# A cusp in one channel: plane-wave truncation error for hydrogen

**Claim to check.** A state with a nuclear cusp has plane-wave coefficients that fall as $k^{-4}$. Cutting the basis at wavenumber $K$ then raises its energy by

$$\Delta_K \simeq \frac{16Z^2|\psi(0)|^2}{3K^3},\qquad\text{which for a hydrogenic 1s state is}\qquad \frac{16Z^5}{3\pi K^3}.$$

I want the smallest Hamiltonian that gives this law with its prefactor. One attractive channel is enough.

**Conventions.** I use atomic units except in the one-dimensional section. The nucleus is a fixed point charge $Z$, the electron is nonrelativistic, and wavefunctions are real. I write $\psi_k=\int e^{-i\mathbf k\cdot\mathbf r}\psi\,d^3r$, with norm $\int|\psi_k|^2d^3k/(2\pi)^3=1$. In a supercell of volume $\Omega$ the coefficients are $c_k=\psi_k/\sqrt\Omega$. I take $\Omega\to\infty$, so that sums over reciprocal vectors become integrals. The projector $P$ keeps $k<K$, and $Q=1-P$. The kinetic energy $T$ commutes with both. $E_K$ is the lowest energy in the truncated basis, and $\Delta_K=E_K-E$.

A cutoff of 100 Ry means $K^2/2$ hartree $=K^2$ Ry, so $K=$ 10 per bohr.

## The model

Take a bound state $\psi$ of $T+V$ with energy $E<0$. Since $\langle T\rangle>0$, $\langle\psi|V|\psi\rangle$ is negative. I replace $V$ by its action on this one state:

$$V_1=\frac{V|\psi\rangle\langle\psi|V}{\langle\psi|V|\psi\rangle}=-\frac{|w\rangle\langle w|}{\bar w},\qquad w=-V\psi=(T-E)\psi,\qquad \bar w=\langle\psi|w\rangle .$$

By construction $V_1\psi=V\psi$, so $\psi$ is still an eigenstate with energy $E$, cusp included. The operator has rank one, so I can solve the truncated problem too. With $E_K=-\varepsilon$, the eigenvalue equation inside $P$ reads

$$\left(\frac{k^2}{2}+\varepsilon\right)\phi_k=\frac{w_k\langle w|\phi\rangle}{\bar w}.$$

Projecting on $w$ gives

$$\bar w=\int_{k<K}\frac{d^3k}{(2\pi)^3}\,\frac{w_k^2}{k^2/2+\varepsilon}.$$

In the full basis the same condition holds with $\varepsilon=|E|$ and the integral over all $k$. I subtract the two conditions and use $w_k=(k^2/2+|E|)\psi_k$:

$$\boxed{\;\Delta_K=\frac{\displaystyle\int_{k>K}\frac{d^3k}{(2\pi)^3}\left(\frac{k^2}{2}+|E|\right)\psi_k^2}{\displaystyle\int_{k<K}\frac{d^3k}{(2\pi)^3}\,\frac{k^2/2+|E|}{k^2/2+\varepsilon}\,\psi_k^2}\;}$$

This is an identity of the model, with no expansion in $1/K$. As $K\to\infty$, $\varepsilon\to|E|$ and the denominator tends to the norm, 1. The numerator is the kinetic plus binding weight of the discarded waves.

**Where the cusp enters.** Suppose the strongest singularity of $V\psi$ is $-Z\psi(0)/r$, so that it governs large $k$. Its transform gives $w_k\to4\pi Z\psi(0)/k^2$. Dividing by $k^2/2$,

$$\psi_k\to\frac{8\pi Z\psi(0)}{k^4}.$$

The numerator becomes

$$\frac{1}{2\pi^2}\int_K^\infty k^2\,\frac{k^2}{2}\,\frac{64\pi^2Z^2\psi(0)^2}{k^8}\,dk=\frac{16Z^2\psi(0)^2}{3K^3}.$$

That is the general statement, obtained here from a single channel.

## Hydrogenic 1s in closed form

Now $\psi=\sqrt{Z^3/\pi}\,e^{-Zr}$, $E=-Z^2/2$, and

$$\psi_k=\frac{8\sqrt\pi\,Z^{5/2}}{(k^2+Z^2)^2}.$$

I scale with $X=K/Z$ and write $E_K=-Z^2q^2/2$, with $0<q<1$. The secular condition becomes

$$\frac{\pi}{16}=F(X,q)=\int_0^X\frac{x^2\,dx}{(x^2+1)^2(x^2+q^2)}.$$

Partial fractions give

$$F=\frac{(1+q^2)\arctan X-2q\arctan(X/q)}{2(1-q^2)^2}+\frac{X}{2(1-q^2)(1+X^2)}.$$

So the bound-state energy of the truncated model reduces to one root of an elementary function. $F$ falls as $q$ grows, so there is at most one root.

The approach to the full basis shows up better from the other end. Over the whole axis the integral is $\pi/[4(1+q)^2]$. Let $T_X$ be the missing part, from $X$ to $\infty$, and set $t=16T_X/\pi$. Then

$$\frac{4}{(1+q)^2}=1+t,\qquad q=2u-1,\qquad u=\frac{1}{\sqrt{1+t}},$$

and the energy error is

$$\Delta_K=\frac{Z^2}{2}(1-q^2)=2Z^2u(1-u).$$

For small $t$ this is $Z^2t$ to first order. At large $X$ the integrand of $T_X$ tends to $x^{-4}$, so $t\to16/(3\pi X^3)$. Hence

$$\Delta_K\to\frac{16Z^5}{3\pi K^3},$$

in agreement with the general formula at $|\psi(0)|^2=Z^3/\pi$.

**A bound comes free.** The integrand of $T_X$ lies below $x^{-4}$ at every $x>0$, so $t<16/(3\pi X^3)$. Also $t=(1-u)(1+u)/u^2$, and $2u^3\le1+u$ for $0<u\le1$, so $2u(1-u)\le t$. Therefore

$$\Delta_K<\frac{16Z^5}{3\pi K^3}$$

at every cutoff for which the channel binds. In this model the asymptotic law is also an upper bound.

## Numbers for hydrogen

With $Z=1$ I solve $F(X,q)=\pi/16$ for $q$ and convert to meV.

| Cutoff (Ry) | $K$ (1/bohr) | Cusp law (meV) | One-channel error (meV) | Ratio, channel to law |
|---|---|---|---|---|
| 25 | 5 | 370 | 339 | 0.9179 |
| 100 | 10 | 46.2 | 45.3 | 0.9802 |
| 400 | 20 | 5.77 | 5.75 | 0.9953 |

Since $K^2$ is proportional to the cutoff energy, the law falls as $E_{\rm cut}^{-3/2}$: four times the cutoff divides it by 8. Requiring the law to equal 1 meV gives a cutoff of 1290 Ry. By the bound above, the one-channel error there is below that target.

Solving $F(X,q)=\pi/16$ for $q$ at each cutoff, with $Z=1$ held fixed, gives the one-channel error plotted here beside the cusp law. On logarithmic axes the law is a straight line. The channel error lies well below it at low cutoff and closes on it from below as the cutoff rises.

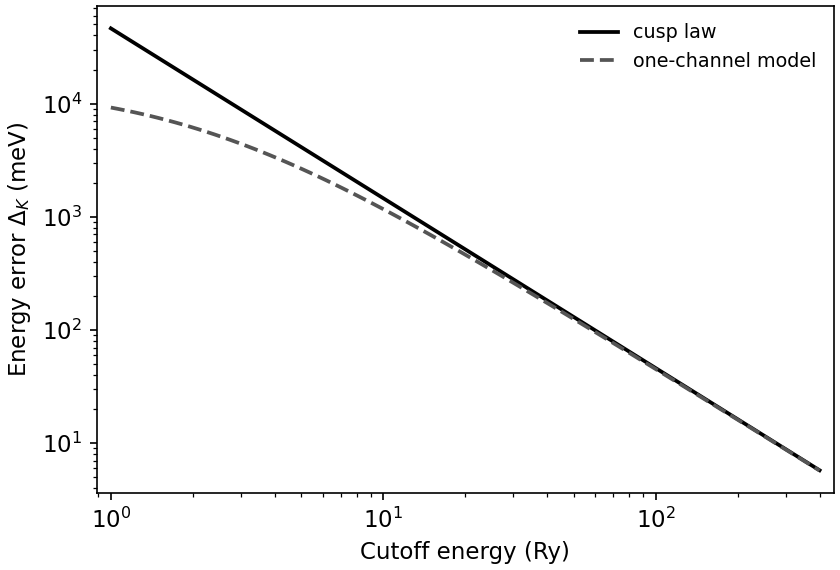

## The same channel in one dimension

The delta well $V=-g\,\delta(x)$, $g>0$, already has rank one, so here the model is the problem itself. I restore $\hbar$ and $m$. With $E_K=-\hbar^2\kappa^2/2m$ and waves $|k|<K$,

$$1=g\int_{-K}^{K}\frac{dk}{2\pi}\,\frac{2m}{\hbar^2(k^2+\kappa^2)}=\frac{2mg}{\pi\hbar^2\kappa}\arctan\frac{K}{\kappa}.$$

The full basis gives $\kappa_0=mg/\hbar^2$ and $|\psi(0)|^2=\kappa_0$. Taking $\theta=\arctan(K/\kappa)$ as parameter solves the truncated problem explicitly:

$$\frac{K}{\kappa_0}=\frac{2}{\pi}\,\theta\tan\theta,\qquad \frac{E_K}{E}=\left(\frac{2\theta}{\pi}\right)^2 .$$

As $K\to\infty$, $\theta=\pi/2-\kappa/K+\dots$, so

$$\Delta_K\to\frac{4\kappa_0}{\pi K}|E|=\frac{2\hbar^2\kappa_0^3}{\pi mK}=\frac{2mg^2|\psi(0)|^2}{\pi\hbar^2K}.$$

At $K=$ 10 $\kappa_0$ the solution gives $\Delta_K/|E|=$ 0.116, against 0.127 from the leading term.

The difference in power comes from the dimension: the kink is linear in the distance from the centre in both cases. A slope jump in one dimension gives $\psi_k\propto k^{-2}$, and $\int k^2k^{-4}dk$ leaves $K^{-1}$. The cusp in three dimensions gives $k^{-4}$, and $\int k^2\,k^2k^{-8}dk$ leaves $K^{-3}$.

## Does the channel speak for the Coulomb problem?

I replaced $-Z/r$ by a rank-one operator, so I need to know what carries over. For the 1s state two steps settle the leading term.

**From above.** The operator $-V=Z/r$ is positive. The Cauchy–Schwarz inequality in the inner product weighted by $-V$ gives, for any $\chi$ of finite kinetic energy,

$$|\langle\chi|V|\psi\rangle|^2\le\langle\chi|{-V}|\chi\rangle\,\langle\psi|{-V}|\psi\rangle .$$

This says $\langle\chi|V|\chi\rangle\le\langle\chi|V_1|\chi\rangle$. By the variational principle the truncated Coulomb energy lies at or below the truncated channel energy. The bound of the previous sections therefore passes to the Coulomb problem:

$$0\le\Delta_K^{\rm Coulomb}\le\Delta_K^{\rm channel}<\frac{16Z^5}{3\pi K^3}.$$

**The leading term itself.** Let $\phi$ be the truncated Coulomb ground state, scaled so that $\langle\phi|\psi\rangle=1$. This is possible at large $K$, where $E_K$ lies below the second level $-Z^2/8$. Evaluating $\langle\phi|H|\psi\rangle$ to the right gives $E$. Splitting $\psi=P\psi+Q\psi$ gives $E_K+\langle\phi|V|Q\psi\rangle$. With $\eta=\phi-\psi$,

$$\Delta_K=-\langle\psi|V|Q\psi\rangle-\langle\eta|V|Q\psi\rangle .$$

The first term is the numerator of the boxed identity. With $s=Z/K$ it is

$$Z^2\tau,\qquad \tau=\frac{2}{\pi}\left[\arctan s-\frac{s(1-s^2)}{(1+s^2)^2}\right]=\frac{16s^3}{3\pi}+O(s^5).$$

The second term needs an estimate.

1. Since $\eta\perp\psi$, the quantity $h=\langle\eta|H-E|\eta\rangle$ satisfies $h\ge\frac{3Z^2}{8}\|\eta\|^2$. Also $h=\Delta_K(1+\|\eta\|^2)$, so the upper bound on $\Delta_K$ makes $h=O(K^{-3})$.
2. The ground energy of $T/2-Z/r$ is $-Z^2$. Hence $\frac12\langle\eta|T|\eta\rangle\le h+\frac{Z^2}{2}\|\eta\|^2\le\frac73h$, and $\|\nabla\eta\|^2\le\frac{28}{3}h$.
3. Hardy's inequality, $\|\eta/r\|\le2\|\nabla\eta\|$, gives $|\langle\eta|V|Q\psi\rangle|\le2Z\|\nabla\eta\|\,\|Q\psi\|$.
4. The $k^{-4}$ tail gives $\|Q\psi\|=O(K^{-5/2})$, and step 2 gives $\|\nabla\eta\|=O(K^{-3/2})$.

The second term is thus $O(K^{-4})$, one power below the first. The truncated Coulomb 1s state has the same leading error as its one-channel model.

## Check in a finite cell

For a supercell with a small matrix I take a sphere of radius $R_c$ on which the wavefunction vanishes. Its normalised s waves are

$$\chi_n=\frac{\sin k_nr}{r\sqrt{2\pi R_c}},\qquad k_n=\frac{n\pi}{R_c},\qquad n=1,\dots,N .$$

I choose $R_c=(N+\tfrac12)\pi/K$, which puts the cutoff midway between the last wave kept and the first one dropped. With $N=$ 40 and the 100 Ry cutoff, $R_c=$ 12.7 bohr.

For $Z=1$ I define the channel in the cell by sampling the free-space $w_k$ at $k_n$:

$$H^{(1)}_{mn}=\frac{k_n^2}{2}\delta_{mn}-\frac{8}{R_c}\,\frac{k_mk_n}{(k_m^2+1)(k_n^2+1)} .$$

Diagonalising gives an energy 45.3 meV above $-\frac12$ hartree. The root of the closed secular function gives 45.3 meV.

The Coulomb matrix in the same basis is

$$H_{mn}=\frac{k_n^2}{2}\delta_{mn}-\frac{1}{R_c}\Big[C\big((m+n)\pi\big)-C\big(|m-n|\pi\big)\Big],\qquad C(x)=\int_0^x\frac{1-\cos y}{y}\,dy .$$

Its lowest eigenvalue lies 40.6 meV above $-\frac12$ hartree, a difference that includes the shift from the cell wall. It is below the channel value, in the order that the Cauchy–Schwarz step gives for free space. Relative to the cusp law the Coulomb ratio is 0.879. At 25 Ry, with $N=$ 20 and $R_c=$ 12.9 bohr, the ratio is 0.726. The ratio moves towards 1 as the cutoff rises.

## An excited s state

The boxed identity asks for a bound state, not for the ground state of $T+V$. For the hydrogenic 2s state, $\psi=\psi(0)(1-Zr/2)e^{-Zr/2}$, and with $a=Z/2$

$$\psi_k=16\pi a\,\psi(0)\,\frac{k^2-a^2}{(k^2+a^2)^3}\to\frac{8\pi Z\psi(0)}{k^4}.$$

The node changes the transform at finite $k$ but leaves the tail coefficient at $8\pi Z\psi(0)$. Here $|\psi(0)|^2=Z^3/(8\pi)$, so the leading error of the channel built on 2s is one eighth of the 1s value. For $Z=1$ and 100 Ry that is 5.77 meV. Since the two leading errors differ, they do not cancel in the difference of the two channel energies: its leading error is $-\frac78$ of the 1s error, or −40.4 meV for $E_{2s}-E_{1s}$.